The two-loop kite integral: closed form, limits and scaling

DEFINITIONS

Momenta are Euclidean, the dimension is d = 4 − ε, and ∫_k stands for ∫ d^dk/(2π)^d. The external momentum has modulus p > 0. The five lines are massless, with denominators

D₁ = k², D₂ = l², D₃ = (k − p)², D₄ = (l − p)², D₅ = (k − l)².

The kite integral, without couplings or symmetry factor, is

K(p) = ∫_k ∫_l 1/(D₁D₂D₃D₄D₅).

Divergent integrals are defined by dimensional regularisation: integration is linear and invariant under shifts, total derivatives integrate to zero, and convergent integrals keep their ordinary values. Euler's constant is γ, ζₙ means ζ(n), ψ = Γ′/Γ, and Liₙ(x) = Σ x^N/Nⁿ, summed over N ≥ 1.

RESULTS

1. Scaling. K converges for 3 < d < 5, that is for |ε| < 1, and

K(p) = (4π)^(−d) (p²)^(d−5) κ(ε), (1)

where κ is a pure number. Take a reference momentum μ and set M² = 4π e^(−γ) μ² and F(ε) = e^(γε) κ(ε). The dimensionless kite is then

Φ = (16π²)² μ^(2ε) p² K = (M²/p²)^ε F(ε). (2)

2. Closed form. Integration by parts gives

(d − 4) K = 2(I_a − I_b), (3)

I_a = ∫_k ∫_l 1/(D₁²D₂D₃D₄), I_b = ∫_k ∫_l 1/(D₁²D₃D₄D₅).

Line 1 is doubled in both; line 5 is removed in I_a and line 2 in I_b. It follows that

κ(ε) = 8(g² − h)/[ε³(1 − ε)], (4)

g = Γ(1 − ε/2)² Γ(1 + ε/2)/Γ(1 − ε),

h = Γ(1 − ε/2)³ Γ(1 + ε)/Γ(1 − 3ε/2).

3. Small ε. The poles cancel, and F = f₀ + f₁ε + f₂ε² + O(ε³) with

f₀ = 6ζ₃, f₁ = 6ζ₃ + 9ζ₄/2, f₂ = f₁ + 21ζ₅/2 − 3ζ₂ζ₃/2. (5)

In four dimensions K = 6ζ₃/[(16π²)² p²]. Through order ε, with 9ζ₄/2 = π⁴/20, the dimensionless kite is

Φ₁ = 6ζ₃ + ε[π⁴/20 + 6ζ₃(1 − ln(p²/M²))]. (6)

4. Ends of the window. For small δ = d − 3 and small η = 5 − d respectively,

F = A₃[1/δ − 1 + O(δ)], A₃ = 4π e^γ, (7)

F = A₅[1/η + 9/2 − 3π²/8 + O(η)], A₅ = (2π/3) e^(−γ). (8)

The first pole is infrared and the second ultraviolet. The series Σ fₙεⁿ has radius of convergence 1, and fₙ − A₃ − (−1)ⁿA₅ tends to zero as n grows.

5. Small and large momentum. The order-ε term of (6) vanishes at p₀ = M exp[f₁/(2f₀)]. For small ε > 0 the logarithmic form (6) crosses over to the power law (2) at

p₋ = p₀ exp[−1/(2ε)] and p₊ = p₀ exp[1/(2ε)]. (9)

6. Cutoff. In d = 4, restrict the loop momenta to |k|, |l| < Λ and put x = p²/Λ². Then K = C(x)/[(16π²)² p²], where

C(x) = 6ζ₃ − 4 Li₃(x) + 2 ln x Li₂(x) for x ≤ 1,

C(x) = 2 Li₃(1/x) for x ≥ 1. (10)

The restriction |k|, |l| > λ gives the same function with x = λ²/p².

PROOFS

Dimensional analysis and convergence

The two measures carry 2d powers of momentum and the five lines carry −10. Rotational invariance leaves p as the single scale, which gives (1). Inserting d = 4 − ε gives (2).

By the power-counting theorem, convergence is decided by the regions in which momenta become large or lines become soft:

• Both loop momenta large, with all five lines large: 2d < 10.
• One loop momentum large, passing through three or four lines: d < 6 or d < 8.
• One line soft, or the pair 1 and 4, or the pair 2 and 3: d > 2.
• Lines 1, 2, 5 soft (k, l → 0), or lines 3, 4, 5 soft (k, l → p): 2d > 6.

The first and last conditions are the strictest and give 3 < d < 5.

The triangle rule

Let f = 1/(D₁D₂D₃D₄D₅). The operator (k − l)·∂/∂k acts on the three denominators that contain k as follows:

D₁ → D₁ + D₅ − D₂, D₃ → D₃ + D₅ − D₄, D₅ → 2D₅.

The divergence of k − l is d, so

∂/∂k·[(k − l) f] = [d − 4 − (D₅ − D₂)/D₁ − (D₅ − D₄)/D₃] f.

The left side integrates to zero. The substitution k → p − k, l → p − l exchanges D₁ with D₃ and D₂ with D₄, so the two fractions contribute equally. The first, multiplied by f, integrates to I_a − I_b. This proves (3).

Reduction to Gamma functions

Joining two lines with a Feynman parameter u and integrating over k gives

∫_k 1/(D₁^a D₃^b) = (4π)^(−d/2) (p²)^(d/2−a−b) G(a,b).

Here G is Γ(a + b − d/2)/[Γ(a)Γ(b)] times the integral of u^(d/2−b−1) (1 − u)^(d/2−a−1) from 0 to 1. That is a Beta function, so

G(a,b) = Γ(d/2 − a) Γ(d/2 − b) Γ(a + b − d/2)/[Γ(a) Γ(b) Γ(d − a − b)].

In I_a the two loops factorise. In I_b the l integral runs over lines 4 and 5 and is proportional to G(1,1) D₃^(−ε/2), which raises the power of line 3 to 1 + ε/2. In units of (4π)^(−d) (p²)^(d−5), and with Γ(1 + y) = yΓ(y),

I_a = G(1,1) G(2,1) = −4g²/[ε²(1 − ε)],

I_b = G(1,1) G(2, 1 + ε/2) = −4h/[ε²(1 − ε)].

Inserting these in (3), with d − 4 = −ε, proves (4).

Expansion about four dimensions

Put R = I_b/I_a = h/g² and use ln Γ(1 + y) = −γy + Σ ζₙ(−y)ⁿ/n, summed over n ≥ 2. The terms in γ cancel, and for |ε| < 2/3

ln R = Σ bₙ ζₙ (ε/2)ⁿ/n, bₙ = 2^(n+1) + (−2)ⁿ − 1 − 2(−1)ⁿ − 3ⁿ.

The first coefficients are b₂ = 0, b₃ = −18, b₄ = −36 and b₅ = −210. Thus 1 − R begins with (3/4)ζ₃ε³: the double poles, the simple poles and the finite parts of I_a and I_b all agree. Further,

8(1 − R)/ε³ = 6ζ₃ + (9/2)ζ₄ε + (21/2)ζ₅ε² + O(ε³),

e^(γε) g² = 1 − ζ₂ε²/4 + O(ε³).

By (4), F is the product of these two series and 1/(1 − ε), which gives (5). Expanding (M²/p²)^ε in (2) then gives (6).

Approach to three and five dimensions

At ε = 1 − δ the factor 1/Γ(1 − ε) makes g of order δ, so g² contributes O(δ) to κ. At ε = 1 one has h = −π/2 and

h′/h = −(3/2)ψ(1/2) + ψ(2) + (3/2)ψ(−1/2) = 4 − γ.

Including the factor 1/ε³ gives κ = 4π[1/δ − 1 + γ + O(δ)]. Multiplication by e^(γε) proves (7).

At ε = −1 + η the pole comes from Γ(1 + ε). The three ingredients of (4) are

g² = π³/16 + O(η),

h = (π/6)[1/η + 1 − γ + O(η)],

8/[ε³(1 − ε)] = −4[1 + 7η/2 + O(η²)].

Hence κ = (2π/3)(1/η + 9/2 − γ) − π³/4 + O(η), which proves (8).

The origin of the poles follows from the integral itself. For k, l ≪ p the integrand is 1/[p⁴k²l²(k − l)²], and for k, l ≫ p it is 1/[k⁴l⁴(k − l)²]. Let r be the ratio of the smaller modulus to the larger and θ the angle between k and l. In d = 3 for the first form, and in d = 5 for the second, the r integral is

∫₀¹ dr/(1 + r² − 2r cos θ) = (π − θ)/(2 sin θ).

Its angular average is w₃ = π²/8 or w₅ = 3π²/32. The area of the unit sphere divided by (2π)^d is S₃ = 1/(2π²) or S₅ = 1/(12π³). The integral over the larger modulus supplies the pole 1/(2δ) or 1/(2η). There are two orderings of the moduli, and two soft regions, so the pole terms are

K ≈ 2S₃²w₃/(δp⁴) = 1/(16π²δp⁴) from soft momenta,

K ≈ S₅²w₅/η = 1/[6(16π²)²η] from large momenta.

These agree with (7) and (8) inserted in (2), and were found without the triangle rule.

All other poles of (4) lie at |ε| ≥ 2. Therefore F − A₃/(1 − ε) − A₅/(1 + ε) is analytic for |ε| < 2, and its Taylor coefficients tend to zero. This completes result 4. At ε = 1 every truncation of the series is finite, while the series and the integral both diverge.

The momentum crossover

Put z = 2ε ln(p/p₀) and c = f₂/f₀ − f₁²/(2f₀²). Expanding ln F in (2) gives, at fixed z,

Φ = f₀ e^(−z) [1 + cε² + O(ε³)], Φ₁ = f₀(1 − z).

The expansion parameter of the momentum dependence is therefore z. For small z and ε,

Φ₁/Φ = 1 − z²/2 − cε² + terms of third order.

The conditions z = ∓1 give (9). At p₋ the ratio Φ₁/Φ is 2/e up to O(ε²). Below p₋, Φ grows as p^(−2ε) while Φ₁ grows as a logarithm. Above p₊, Φ₁ is negative while Φ is positive and decays as p^(−2ε). The interval between the crossovers has logarithmic width ln(p₊/p₋) = 1/ε.

Four dimensions with a cutoff

Here k and l also denote the moduli. The generating function of the Chebyshev polynomials Uₙ of the second kind gives

1/D₅ = (1/kl) Σ exp(−N|ln(k/l)|) U_(N−1)(cos θ), N ≥ 1,

and likewise for 1/D₃ and 1/D₄. By the addition theorem on the three-sphere, the angular average of the three polynomials vanishes unless their orders agree, and then equals 1/N. The radial measure is k³dk/(8π²). With k = p e^s and l = p e^t,

(16π²)² p² K = 4 Σ (1/N) ∫∫ ds dt exp[−N(|s| + |t| + |s − t|)].

The bracket is twice the distance between the largest and smallest of 0, s and t. Each of the six orderings contributes 1/(4N²) to the integral. The sum is 6ζ₃, a second proof of the four-dimensional value.

The cutoff imposes s, t < T, with T = ln(Λ/p). For T ≥ 0 the excluded part of the double integral is

2∫_T^∞ ds [s + 1/(2N)] e^(−2Ns) = e^(−2NT) (T/N + 1/N²).

For T ≤ 0 the retained part is

2∫_|T|^∞ du (u − |T|) e^(−2Nu) = e^(−2N|T|)/(2N²).

Summing with weight 4/N and using x = e^(−2T) proves (10). The reflection (s, t) → (−s, −t) leaves the integrand unchanged and turns the upper cutoff into a lower one, which proves the statement about λ.

The first terms of the polylogarithms give the two regimes:

C = 6ζ₃ − x[4 + 2 ln(1/x)] + O(x² ln x) for x ≪ 1,

C = 2/x + 1/(4x²) + O(1/x³) for x ≫ 1.

The branches join at C(1) = 2ζ₃, one third of the value without a cutoff. With an upper cutoff, K changes from a p⁻² law to a p⁻⁴ law as p passes Λ. With a lower cutoff, K saturates at 2/[(16π²)²λ²] as p → 0.

NUMBERS

The coefficients are f₀ = 7.2123, f₁ = 12.083 and f₂ = 20.005, with c = 1.37. The pole strengths are A₃ = 22.38 and A₅ = 1.176. In four dimensions p²K = 2.892 × 10⁻⁴.

Dependence on dimension. The table takes p = M, where Φ = F. The end form is (8) for ε < 0 and (7) for ε > 0, each without its remainder.

ε | F from (4) | f₀ + f₁ε | end form
−0.9 | 12.90 | −3.662 | 12.70
−0.5 | 4.655 | 1.171 | 3.291
−0.1 | 6.185 | 6.004 | 2.246
0.1 | 8.645 | 8.421 | 2.487
0.5 | 23.90 | 13.25 | 22.38
0.9 | 200.2 | 18.09 | 201.4

For positive ε the first-order form falls 1 % below F at ε = 0.061. Define the crossovers in dimension as the points where it meets the end forms. They lie at ε = 0.335 on the side of three dimensions and at ε = −0.366 on the side of five. There the two meeting forms lie below F by 24 % and 42 % respectively.

The two crossovers divide the window of convergence into three regimes, shown in the plot of F against ε at p = M together with the first-order form and the end forms (7) and (8). The line f₀ + f₁ε is tangent to F in four dimensions and is the closest of the three approximations between the marked values ε = −0.366 and ε = 0.335. Outside them the end forms take over, as F rises towards the ultraviolet pole at ε = −1 and the infrared pole at ε = 1.

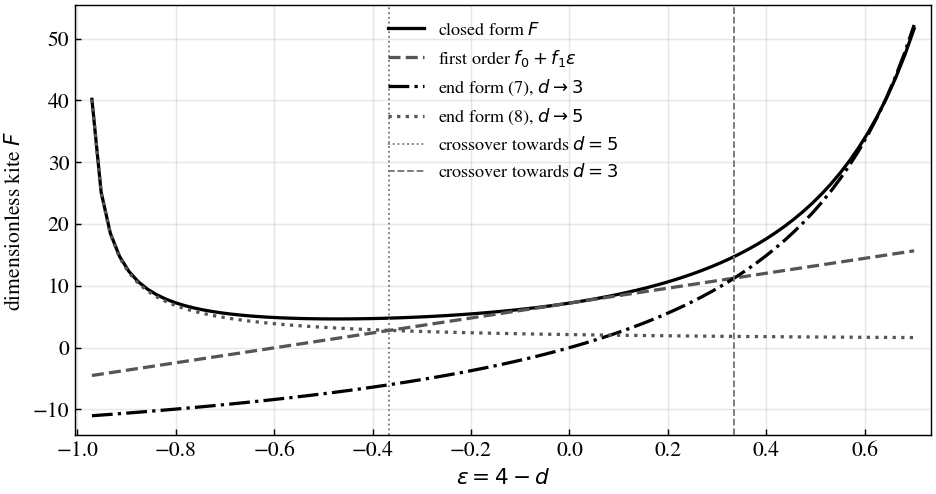

Cancellation. At ε = 0.1, in the units used above, I_a = −417.482 and I_b = −417.074. Their relative difference is 1 − R = 9.77 × 10⁻⁴, and (3) gives κ = 8.160.

Dependence on momentum. The order-ε term vanishes at p₀ = 2.31 M. At ε = 0.1 the crossovers are p₋ = 0.0156 M and p₊ = 343 M.

p/M | z | Φ from (2) | Φ₁ from (6)
0.001 | −1.55 | 34.4 | 18.4
0.1 | −0.628 | 13.7 | 11.7
10 | 0.293 | 5.45 | 5.10
1000 | 1.21 | 2.17 | −1.54

Dependence on the cutoff. The upper cutoff lowers the four-dimensional kite by 1 % at p/Λ = 0.070 and halves it at p/Λ = 0.813. At p = M and ε = 0.1, the order-ε term raises Φ above 6ζ₃ by 16.8 %. The cutoff lowers the four-dimensional value by the same fraction at p/Λ = 0.388.